# Writing around stuck cells: margin comments on the capacity $1-p$

**Result.** In a memory of noiseless binary cells, let each cell be stuck with probability $p$, where $0<p<1$. The writer knows which cells are stuck and at which values; the reader does not. The capacity is
$$C=1-p\quad\text{bits per cell},$$
the same as when the reader also knows the defects. Random binning attains it, and so do linear coset codes.

Each quoted line below is a terse step of the argument. The comment under it supplies what the step leaves out.

## Comments on the statement

> "A fraction $p$ of the cells is stuck."

Take a model array of Hf$_{1/2}$Zr$_{1/2}$O$_2$ capacitors, each holding one bit as the sign of its polarisation. The model assumes that an intact capacitor returns the written bit without error, and that a capacitor after breakdown returns a fixed bit whatever is written. The broken-down fraction is $p=$ 0.001.

Cell $i$ has a state $S_i\in\{*,0,1\}$, where $*$ means free. If $x_i$ is written, the reader sees
$$y_i=\begin{cases}x_i,&S_i=*\\ S_i,&S_i\ne *.\end{cases}$$
Cells are stuck independently of one another. The stuck values may follow any law, unless a comment asks for equal shares of 0 and 1.

> "The writer knows the defects."

The writer has the whole list $S=(S_1,\dots,S_n)$ before the block is written. In this model two passes produce it: write 0 everywhere and read, then write 1 everywhere and read. A cell is free if its two readings differ, and otherwise it is stuck at the repeated reading.

> "The capacity is $1-p$."

A message $M$ is uniform over the $2^k$ strings of $k$ bits and independent of $S$. The rate is $R=k/n$, and $P_e$ is the probability that the reader's output differs from $M$. A rate is achievable if codes of that rate exist with $P_e\to0$ as $n\to\infty$. The capacity is the supremum of the achievable rates. It suffices to treat rational $R$ and those $n$ for which $nR$ is an integer, because rational rates are dense. Entropies are in bits.

> "Use the free cells for the data."

This instruction fails as it stands, because the reader cannot tell which cells are free. Suppose three cells read $(1,0,1)$. If cell 3 is stuck, the free cells spell $(1,0)$; if cell 2 is stuck, they spell $(1,1)$. The same reading would stand for two messages.

The message must therefore be a function $g(y)$ of the whole word, fixed before the defects are known. Let $u$ be the number of stuck cells and let $W(S)$ be the set of words that agree with $S$ on them. Each free cell leaves two choices, so
$$|W(S)|=2^{\,n-u}.$$
The writer can make the reader see any word in $W(S)$, and no other word. The writing problem is to find a word in $W(S)$ with $g(y)=M$.

## Route A: random bins and entropy

> "Distribute all words over $2^k$ bins at random."

Each of the $2^n$ words receives one of $2^k$ labels, uniformly and independently of the other words and of $S$. The finished table is given to both writer and reader. To store $m$, the writer looks for a word in $W(S)$ with label $m$ and writes it. The reader looks up the label of the word read.

The reader makes no error if such a word was found, since the word read is the word written. Failure thus requires that bin $m$ contain no element of $W(S)$. In that case the writer writes any word, and the attempt is counted as an error.

> "The bin contains a compatible word."

Fix $S$ and $m$. One given word misses bin $m$ with probability $1-2^{-k}$. The labels of the $2^{n-u}$ words in $W(S)$ are independent, so
$$P(\text{no match}\mid S)=(1-2^{-k})^{2^{n-u}}\le\exp\!\left(-2^{\,n-u-k}\right).$$
The last step uses $1-x\le e^{-x}$. The exponent $2^{n-u-k}$ is the mean number of matches. The stuck values do not enter, because $|W(S)|$ depends on $u$ alone.

> "Since $u\approx pn$, every rate below $1-p$ works."

The sign $\approx$ has to become a probability. The number $u$ has mean $np$ and variance $np(1-p)$. Let $R<1-p$ and put $\delta=(1-p-R)/2$. Chebyshev's inequality gives
$$P\big(u\ge n(p+\delta)\big)\le\frac{p(1-p)}{n\delta^2}.$$
In the complementary case,
$$n-u-k>n(1-p-\delta-R)=n\delta .$$
Averaged over tables, messages and defects, the failure probability therefore satisfies
$$\overline{P_e}\le\varepsilon_n:=\frac{p(1-p)}{n\delta^2}+\exp\!\left(-2^{\,n\delta}\right)\longrightarrow0 .$$

> "Hence a good code exists."

The average runs over random tables, whereas a memory uses one. At least one table has a failure probability no larger than the average, so it satisfies $P_e\le\varepsilon_n$. This table is fixed once and serves all defect patterns.

The bound still averages over messages. By Markov's inequality, fewer than half of the messages can have a failure probability above $2\varepsilon_n$. Keeping $2^{k-1}$ of the others bounds the failure of every remaining message by $2\varepsilon_n$. The price is one message bit, or $1/n$ in rate, which tends to zero.

> "The auxiliary variable is $U=Y$."

The Gelfand–Pinsker theorem covers memoryless channels whose independent, identically distributed states are known to the encoder in advance. It states
$$C=\max\,[\,I(U;Y)-I(U;S)\,],$$
where $S$ and $Y$ now refer to one cell and the maximum is over the joint choice of $U$ and $X$ given $S$. The choice $U=Y$ may look circular, since $Y$ is the output. It is allowed because $Y$ is determined by $X$ and $S$, both of which the writer knows. With uniform bits in the free cells,
$$I(Y;Y)-I(Y;S)=H(Y)-I(Y;S)=H(Y\mid S)=1-p .$$
If the stuck values are 0 and 1 in equal shares, then $H(Y)=1$ and $I(Y;S)=p$. The subtracted $p$ is then the logarithm of the bin size, per cell, that is spent on matching the defects. The direct proof above does not use this theorem.

> "No code does better."

The upper bound can be proved for a reader who is also given $S$. Write $Y^n$ for the word read. Since $M$ is independent of $S$,
$$k=H(M\mid S)=I(M;Y^n\mid S)+H(M\mid Y^n,S).$$
The first term is at most $H(Y^n\mid S)$. Given $S$, a stuck cell contributes no entropy and a free cell contributes at most one bit, hence
$$H(Y^n\mid S)\le E[n-u]=n(1-p).$$
Fano's inequality bounds the second term by $1+P_e k$. Division by $n$ gives
$$R\,(1-P_e)\le 1-p+\frac1n .$$
If $P_e\to0$, then $R\le1-p$. An informed reader is subject to the same bound and can reach the same rates by ignoring $S$. The two capacities are therefore equal, which completes Route A.

## Route B: cosets, rank and counting

> "Let the message be the syndrome."

All arithmetic on bits is now modulo 2. Choose a $k\times n$ binary matrix $A$ and let the reader compute
$$g(y)=Ay .$$
If $Ay=m$ has a solution, its solutions form a coset of the kernel of $A$. These cosets play the part of the bins, but the rule for finding them is linear.

> "Solve for the free cells."

Let $F$ be the set of free positions and $D$ the set of stuck ones. Split the columns of $A$ accordingly. With stuck values $s_D$, the condition $Ay=m$ becomes
$$A_F\,y_F=m+A_D\,s_D .$$
Subtraction and addition coincide modulo 2, so the stuck contribution appears with a plus sign. The writer knows the right-hand side and solves for $y_F$. The reader needs neither $F$ nor $D$.

As $m$ runs through all messages, the right-hand side runs through all $k$-bit vectors. Every message can therefore be written if and only if $A_F$ has rank $k$. This condition does not contain the stuck values.

> "For one defect, one spare bit is enough."

Take $n=4$, $k=3$ and
$$A=\begin{pmatrix}1&0&0&1\\0&1&0&1\\0&0&1&1\end{pmatrix}.$$
Deleting any one column leaves a square matrix with odd determinant, so its rank modulo 2 is 3. Let $m=(1,0,1)$ and let cell 2 be stuck at 1. The second row requires $y_2+y_4=0$, hence $y_4=1$. The first and third rows then give $y_1=y_3=0$. The writer stores $(0,1,0,1)$, and the reader recovers $(1,0,1)$ from $Ay$ without learning which cell is stuck.

> "A random matrix has full rank."

Draw the entries of $A$ as independent fair bits, independent of the defects. Write $f=n-u$ for the number of columns of $A_F$, and first let $f\ge k$. Suppose its first $j$ rows are linearly independent. Their span contains $2^j$ of the $2^f$ possible rows, and the next row must lie outside it. Therefore
$$P(\operatorname{rank}A_F=k)=\prod_{j=0}^{k-1}\left(1-2^{\,j-f}\right).$$
The probability that some row falls into the span of its predecessors is at most the sum of the separate probabilities:
$$P(\operatorname{rank}A_F<k)\le\sum_{j=0}^{k-1}2^{\,j-f}<2^{\,k-f}.$$
For $f<k$ full rank is impossible, but then $2^{k-f}>1$. Both cases are covered by
$$P(\operatorname{rank}A_F<k\mid u)\le\min\!\left(1,2^{\,u-(n-k)}\right).$$
Each spare bit beyond the number of defects halves the bound.

> "Average over the number of defects."

For $z>0$ and $0\le\lambda\le1$ one has $\min(1,z)\le z^\lambda$. Independent cells give the binomial generating function
$$E\!\left[2^{\lambda u}\right]=\left(1-p+p\,2^\lambda\right)^n .$$
The failure probability, averaged over matrices, is consequently at most
$$2^{-nG(\lambda)},\qquad G(\lambda)=\lambda(1-R)-\log_2\!\left(1-p+p\,2^\lambda\right).$$
Here $G(0)=0$ and
$$G'(0)=1-R-p .$$
If $R<1-p$, this slope is positive, so $G(\lambda)>0$ for some small positive $\lambda$. The average failure probability then tends to zero exponentially in $n$, and at least one matrix does no worse than the average. Its rank condition covers all messages at once, so no messages have to be removed.

> "There are too few words for a higher rate."

Consider any code, linear or not. For a fixed defect pattern the reader can see at most $2^{n-u}$ different words. A reading rule assigns one message to each word, so at most $2^{n-u}$ of the $2^k$ equally likely messages can be recovered. The probability $P_c$ of correct recovery satisfies
$$P_c\le E\!\left[\min\!\left(1,2^{\,n-u-k}\right)\right]\le2^{-nK(\lambda)},$$
$$K(\lambda)=-\lambda(1-R)-\log_2\!\left(1-p+p\,2^{-\lambda}\right),\qquad 0\le\lambda\le1.$$
Now $K(0)=0$ and $K'(0)=R-(1-p)$. If $R>1-p$, some positive $\lambda$ makes $K$ positive, and $P_c\to0$. The count is made separately for each defect pattern, so it remains true if the reading rule may depend on $S$. This proves $C=1-p$ a second time, for uninformed and informed readers alike.

## Comments on the model array

> "What does a finite block cost?"

Take a block of 65536 capacitors and reserve $n-k=$ 128 spare bits. The mean number of stuck cells is $np=$ 65.5. With $\lambda=1$, the coset bound is
$$\overline{P_e}\le2^{-(n-k)}(1+p)^n .$$
Its value is 8.2 × 10⁻¹¹. Some matrix $A$ therefore stores the block with at most this failure probability, at the rate 0.99805 bits per cell. The capacity is 0.99900 bits per cell.

> "What is the writer's knowledge worth?"

Suppose that neither side knows the defects and that stuck values are 0 and 1 in equal shares. A stuck cell then disagrees with the written bit with probability $1/2$. Each cell is a binary symmetric channel with error probability $p/2$, whose capacity is
$$C_0=1+\frac p2\log_2\frac p2+\left(1-\frac p2\right)\log_2\!\left(1-\frac p2\right).$$
For the model array $C_0=$ 0.99380 bits per cell. The finite coset code above has a higher rate than this. The loss from full capacity, $1-C_0$, is 6.20 times the loss $p$ that remains when the writer knows the defects.

The capacity in bits per cell is plotted against the stuck fraction $p$, for a writer who knows the defects ($C$) and for the case where neither side does ($C_0$, with stuck values 0 and 1 in equal shares). $C$ falls along a straight line, whereas $C_0$ drops steeply at small $p$ and then flattens. The gap between the curves is what the writer's knowledge is worth; it closes towards both ends, where almost no cells or almost all cells are stuck.

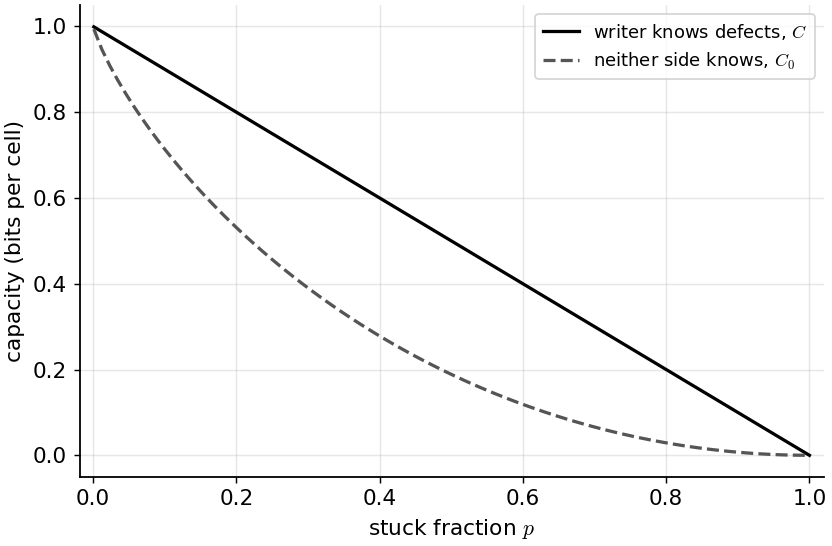

## What each route assumes

**Both routes** assume noiseless free cells, a complete and correct defect list before writing, and messages independent of that list. The shared table or matrix is chosen without reference to the defects. Neither proof of capacity requires equal shares of stuck values.

**Route A** needs independently labelled words. About the defects, its existence proof needs $u/n\to p$ in probability, and its upper bound needs $E[u]=np$. Independence of the cells enters through the variance in Chebyshev's inequality. The direct proof therefore also covers correlated defects that satisfy these two conditions. The Gelfand–Pinsker comment does require independent, identically distributed states. The table contains $k2^n$ bits. For a fixed $R>1-p$, the entropy bound keeps $P_e$ away from zero.

**Route B** needs binary arithmetic and a random matrix with independent fair entries. Its exponents use the binomial law of $u$, which independent cells with equal $p$ supply. The matrix contains $kn$ bits. For a fixed $R>1-p$, the counting bound drives $P_e$ to one.

The first route obtains the threshold from independent labels and conditional entropy. The second obtains it from matrix rank and a count of readable words. Neither uses a bound proved in the other.